# Dopant pile-up at an interstitial sink

**Conventions.** All quantities depend on one coordinate $x$ and on time $t$. A flux is positive when it points towards $+x$, and a prime means $\partial/\partial x$. The temperature is uniform and constant. $C_I$ is the concentration of free self-interstitials, $C_I^*$ its equilibrium value, and $s=C_I/C_I^*$ the interstitial level. $C$ is the concentration of substitutional boron. The silicon is intrinsic at the anneal temperature: electron and hole concentrations both equal $n_i$, so there is no built-in field and the charge states of each defect have fixed shares.

## Problem 1: The flux carried by pairs

Substitutional boron is immobile. It moves after it has joined an interstitial to form a mobile pair of concentration $C_P$ and diffusivity $D_P$. Pairing is in local equilibrium. Derive the boron flux for a position-dependent level $s(x)$, and state the equation for $C$ when pairs are dilute.

### Solution

The mass-action law for boron + interstitial $\rightleftharpoons$ pair gives

$$C_P=K\,C_I\,C=\kappa\,s\,C,\qquad \kappa=K C_I^* .$$

At uniform temperature and in intrinsic material $K$, $\kappa$ and $D_P$ are uniform. With no field, the pairs obey Fick's law in their own concentration:

$$J=-D_P\,C_P'=-D_P\kappa\,(sC)' .$$

For $s=1$ this becomes $J=-D_P\kappa\,C'$. The diffusivity under equilibrium point defects is therefore $D^*=\kappa D_P$, and

$$\boxed{J=-D^*\,(sC)'}$$

The total boron concentration is $C+C_P=(1+\kappa s)C$. For dilute pairs, $\kappa s\ll1$, it may be replaced by $C$. Conservation of boron then reads

$$\frac{\partial C}{\partial t}=-J'=D^*(sC)'' .$$

## Problem 2: When does boron move uphill?

(a) Find the condition on the gradients of $C$ and $s$ under which the flux points towards higher $C$.

(b) Apply it to the family $C=A\,s^{-m}$ with constant $A>0$ and $s'\neq0$.

(c) A candidate writes $J=-D^*s\,C'$, arguing that the interstitials merely multiply the diffusivity. Which term is missing, and what does it do to a uniform boron profile?

### Solution

**(a)** The product rule gives

$$J=-D^*\left(s\,C'+C\,s'\right)=-D^*sC\left[(\ln C)'+(\ln s)'\right].$$

Flow is uphill when $J\,C'>0$. Since $C'=C(\ln C)'$, this requires

$$(\ln C)'\left[(\ln C)'+(\ln s)'\right]<0 .$$

The two logarithmic gradients must have opposite signs, and that of $s$ must be the larger in magnitude.

**(b)** Here $sC=A\,s^{1-m}$, so

$$J=-D^*A(1-m)\,s^{-m}s',\qquad J\,C'=D^*A^2\,m(1-m)\,s^{-2m-1}s'^2 .$$

Flow is uphill for $0<m<1$. It vanishes at $m=1$, where $C\propto1/s$. For $m>1$ the boron peak is steeper than $1/s$ and flow is downhill again.

**(c)** The missing term is $-D^*C\,s'$. It acts as a drift with velocity $-D^*s'$, directed towards the lower interstitial level. For uniform $C$ the candidate's flux is zero, whereas the pair flux is $-D^*Cs'$. A uniform profile with $C>0$ thus carries a flux wherever $s'\neq0$.

## Problem 3: The final state of a sealed layer

A layer $0\le x\le\ell$ holds boron of areal density $N$, and no boron crosses its ends. A continuous positive profile $s(x)$ is maintained in it. Find the stationary boron profile and prove that every initial profile of the same $N$ tends to it.

### Solution

**Stationary profile.** If $\partial C/\partial t=0$, then $J$ is uniform. It is zero at the ends, hence zero throughout, and $sC$ is a constant $u_\infty$. Integrating $C=u_\infty/s$ over the layer fixes the constant:

$$\boxed{C_\infty(x)=\frac{N}{M\,s(x)},\qquad M=\int_0^\ell\frac{dx}{s(x)}}$$

**Approach.** Let $v=sC-u_\infty=s(C-C_\infty)$ and define

$$E=\frac12\int_0^\ell\frac{v^2}{s}\,dx=\frac12\int_0^\ell s\,(C-C_\infty)^2dx .$$

Because $s$ is constant in time, $\partial(v/s)/\partial t=\partial C/\partial t=D^*v''$. Integration by parts with $v'=0$ at the sealed ends gives

$$\frac{dE}{dt}=D^*\int_0^\ell v\,v''\,dx=-D^*\int_0^\ell v'^2dx .$$

Boron is conserved, so $\int_0^\ell (v/s)\,dx=0$. Hence $v$ vanishes at some point of the layer. From that point, the Cauchy–Schwarz inequality gives $v(x)^2\le\ell\int_0^\ell v'^2dx$ at every $x$. Dividing by $s$ and integrating,

$$2E\le \ell M\int_0^\ell v'^2dx,\qquad\text{so}\qquad \frac{dE}{dt}\le-\frac{2D^*}{\ell M}E .$$

Therefore $E(t)\le E(0)\,e^{-2D^*t/(\ell M)}$, and $C$ tends to $C_\infty$ in the mean-square sense.

**Consequence.** Multiplying $s$ by a constant factor $\lambda$ divides $M$ by $\lambda$ and leaves $C_\infty$ unchanged. The final pile-up depends on ratios of interstitial levels. The time $\ell M/D^*$ in the bound is divided by $\lambda$.

## Problem 4: The profile beside a loop band

A silicon membrane occupies $-L\le x\le L$. A thin band of dislocation loops in its midplane holds the level $s_b$. Both faces inject interstitials and hold the level $s_f>s_b$. Between band and faces, interstitials neither recombine nor accumulate, and the pair contribution to their flux is neglected. Boron does not cross the faces and does not bind to the loops. It starts with uniform concentration $C_0$.

Find the final boron profile, its values at band and face, the half-width of the peak on one side, and the fraction of boron that has been transferred towards the band. Use $r=s_f/s_b$.

### Solution

**Interstitials.** Their flux is $-D_IC_I^*s'$, with uniform diffusivity $D_I$. Without sources between band and face, $s''=0$. For $0\le x\le L$,

$$s=s_b+ax,\qquad a=\frac{s_f-s_b}{L}=\frac{s_b(r-1)}{L}.$$

**Boron.** The initial profile and $s$ are symmetric about the midplane, so no net boron crosses it. Each half is a sealed layer with $\ell=L$ and $N=C_0L$. From Problem 3,

$$M=\int_0^L\frac{dx}{s_b+ax}=\frac{\ln r}{a},$$

$$\boxed{\frac{C_\infty}{C_0}=\frac{P}{1+(r-1)x/L},\qquad P=\frac{r-1}{\ln r}}$$

The value at the band is $C_0P$ and the value at the face is $C_0P/r$. For $r>1$ the inequalities $1-1/r<\ln r<r-1$ give $P>1$ and $P/r<1$: boron piles up at the band and is depleted at the face. This holds even if $s_b>1$. The band acts as a sink because its level lies below that of the faces, whatever its relation to equilibrium.

**Half-width.** The concentration is half its peak where $s=2s_b$, that is at

$$x_h=\frac{L}{r-1},$$

which lies inside the layer for $r\ge2$.

**Transferred fraction.** The final profile crosses $C_0$ where $1+(r-1)x/L=P$, so

$$\frac{x_c}{L}=\frac{P-1}{r-1}=\frac1{\ln r}-\frac1{r-1}.$$

The excess between band and crossing, divided by $C_0L$, is

$$f=\frac1L\int_0^{x_c}\left(\frac{C_\infty}{C_0}-1\right)dx=\frac{\ln P}{\ln r}-\frac{x_c}{L}.$$

Conservation makes the deficit between $x_c$ and $L$ equal to this excess.

The plot below shows the final profile $C_\infty/C_0$ from the band at $x=0$ to the face at $x=L$ for $r=2$, 5 and 10, with the uniform initial profile as a horizontal line. As $r$ grows, the peak at the band becomes higher and narrower, the face is more strongly depleted, and the crossing with $C_0$ moves towards the band.

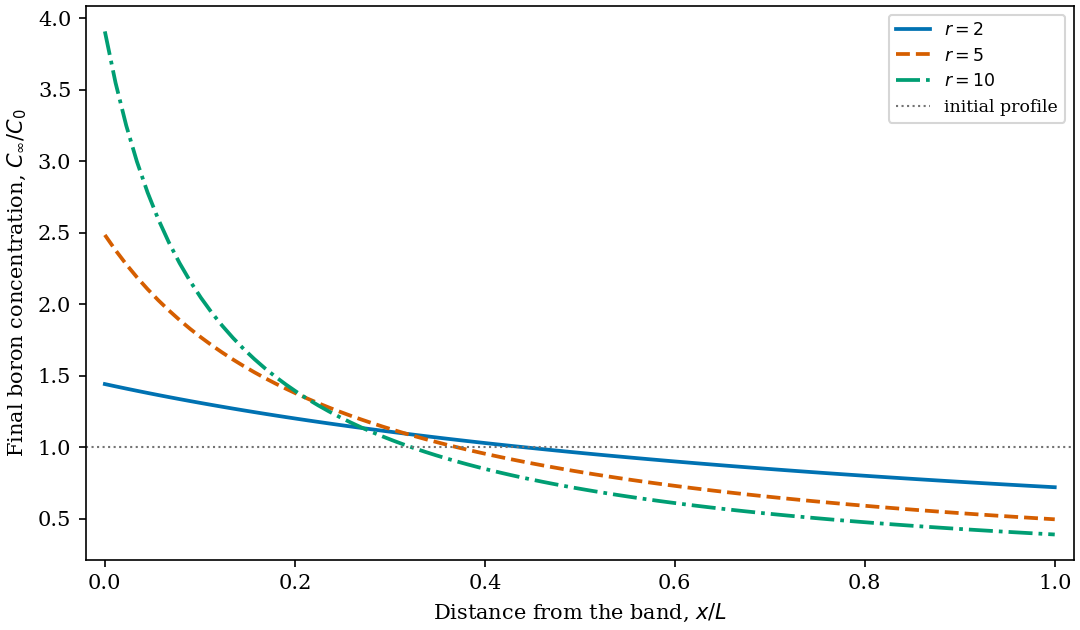

## Problem 5: The path to the final state

For the half $0\le x\le L$ of Problem 4, with $s$ held from $t=0$:

(a) Show that boron moves uphill at every interior point for all $t>0$.

(b) Find the slowest decay time of the deviation from $C_\infty$.

### Solution

**(a)** Let $w=(sC)'$, so that $J=-D^*w$. Since $\partial C/\partial t=D^*w'$,

$$\frac{\partial w}{\partial t}=D^*(s\,w')',\qquad w=0\ \text{at}\ x=0,L,\qquad w=C_0a\ \text{at}\ t=0 .$$

The maximum principle for this parabolic equation gives $0\le w\le C_0a$, with $w>0$ inside for $t>0$. The flux points towards the band throughout.

Next, the sign of $C'$. The product $u=sC$ obeys $\partial u/\partial t=D^*s\,u''$ with $u'=0$ at the ends, so $u$ stays at or above its initial minimum $s_bC_0$. Hence $C>0$. Let $g=C'$. Differentiating $\partial C/\partial t=D^*(sC)''$ with $s'=a$ and $s''=0$ yields

$$\frac{\partial g}{\partial t}=D^*\left(s\,g''+3a\,g'\right).$$

At the ends $w=sg+aC=0$, so $g=-aC/s<0$ there, while $g=0$ at $t=0$. By the maximum principle $g<0$ inside for $t>0$. Thus $J<0$ and $C'<0$ together: boron flows towards the band, up its own concentration gradient.

**(b)** Seek $w=e^{-\Gamma t}Y(s)$, with $s$ as the variable:

$$a^2\frac{d}{ds}\left(s\frac{dY}{ds}\right)=-\frac{\Gamma}{D^*}Y .$$

With $z=k\sqrt s$ and $\Gamma=D^*a^2k^2/4$ this is Bessel's equation of order zero in $z$. Its solutions combine $J_0(k\sqrt s)$ and $Y_0(k\sqrt s)$. Let $q=k\sqrt{s_b}$. The conditions $w=0$ at both ends require

$$J_0(q)\,Y_0(q\sqrt r)-Y_0(q)\,J_0(q\sqrt r)=0 .$$

The smallest positive root $q_1$ gives the slowest decay time

$$\boxed{\tau_1=\frac{4L^2}{D^*s_b\,(r-1)^2q_1^2}}$$

The corresponding modes of $v$ in Problem 3 are orthogonal with weight $1/s$ by Sturm–Liouville theory. In $E$ each mode contributes a term that decays at least as fast as $e^{-2t/\tau_1}$. Therefore

$$\sqrt{E(t)/E(0)}\le e^{-t/\tau_1}.$$

## Problem 6: Boron beside the loop band

Apply the results to a model silicon membrane with $L=$ 100 nm and uniform initial boron $C_0=$ 10¹⁷ cm$^{-3}$, annealed for 3600 s. The following model parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Level at the band, $s_b$ | 4 |
| Level at the faces, $s_f$ | 20 |
| Boron diffusivity, $D^*$ | 10⁻¹⁵ cm$^2$/s |
| Intrinsic carrier concentration, $n_i$ | 5 × 10¹⁸ cm$^{-3}$ |
| Pair ratio at equilibrium, $\kappa$ | 10⁻⁴ |
| Interstitial transport product, $D_IC_I^*$ | 5 × 10⁴ cm$^{-1}$ s$^{-1}$ |

Find the final profile, the state reached after the anneal, and check the premises.

### Solution

**Final profile.** The ratio of levels is $r=$ 5, and the pile-up factor is $P=(r-1)/\ln r=$ 2.49. The formula of Problem 4 gives:

| $x$ (nm) | $s$ | $C_\infty/C_0$ | $C_\infty$ (cm$^{-3}$) |
|---|---|---|---|
| 0 (band) | 4 | 2.49 | 2.49 × 10¹⁷ |
| 25 | 8 | 1.24 | 1.24 × 10¹⁷ |
| 50 | 12 | 0.828 | 8.28 × 10¹⁶ |
| 100 (face) | 20 | 0.497 | 4.97 × 10¹⁶ |

The product $sC_\infty$ is the same in each row. The peak falls to half its height at $x_h=$ 25 nm, and the profile crosses $C_0$ at $x_c=$ 37.1 nm. The transferred fraction of the boron is $f=$ 0.194.

**Time.** The smallest root is $q_1=$ 2.522, so $\tau_1=$ 983 s. After the anneal the weighted root-mean-square deviation, proportional to $\sqrt E$, is at most 0.0257 of its initial value.

**Intrinsic material.** Ionised boron is an acceptor. Neutrality, $p=n+C$, and $np=n_i^2$ give

$$\frac{p}{n_i}=\frac{C}{2n_i}+\sqrt{1+\left(\frac{C}{2n_i}\right)^2}.$$

At the final peak this is 1.025, against 1 in intrinsic material.

**Dilute pairs.** The largest pair ratio occurs at the faces: $\kappa s_f=$ 0.00200, which is below one hundredth.

**Maintained interstitial profile.** Pairs also carry interstitials. By Problem 5, $|J|\le D^*C_0a$, while the free-interstitial flux has magnitude $D_IC_I^*a$. Their ratio is at most

$$\frac{D^*C_0}{D_IC_I^*},$$

which equals 0.00200 here. In the final state $J=0$, so the pairs make no contribution to the interstitial flux and the linear $s(x)$ needs no correction from them.

**Result.** In this model the loop band gathers boron without binding it. The held interstitial level is lower at the band than at the faces, the pair flux runs down the gradient of $sC$, and the sealed boron profile tends to $C\propto1/s$ by uphill diffusion.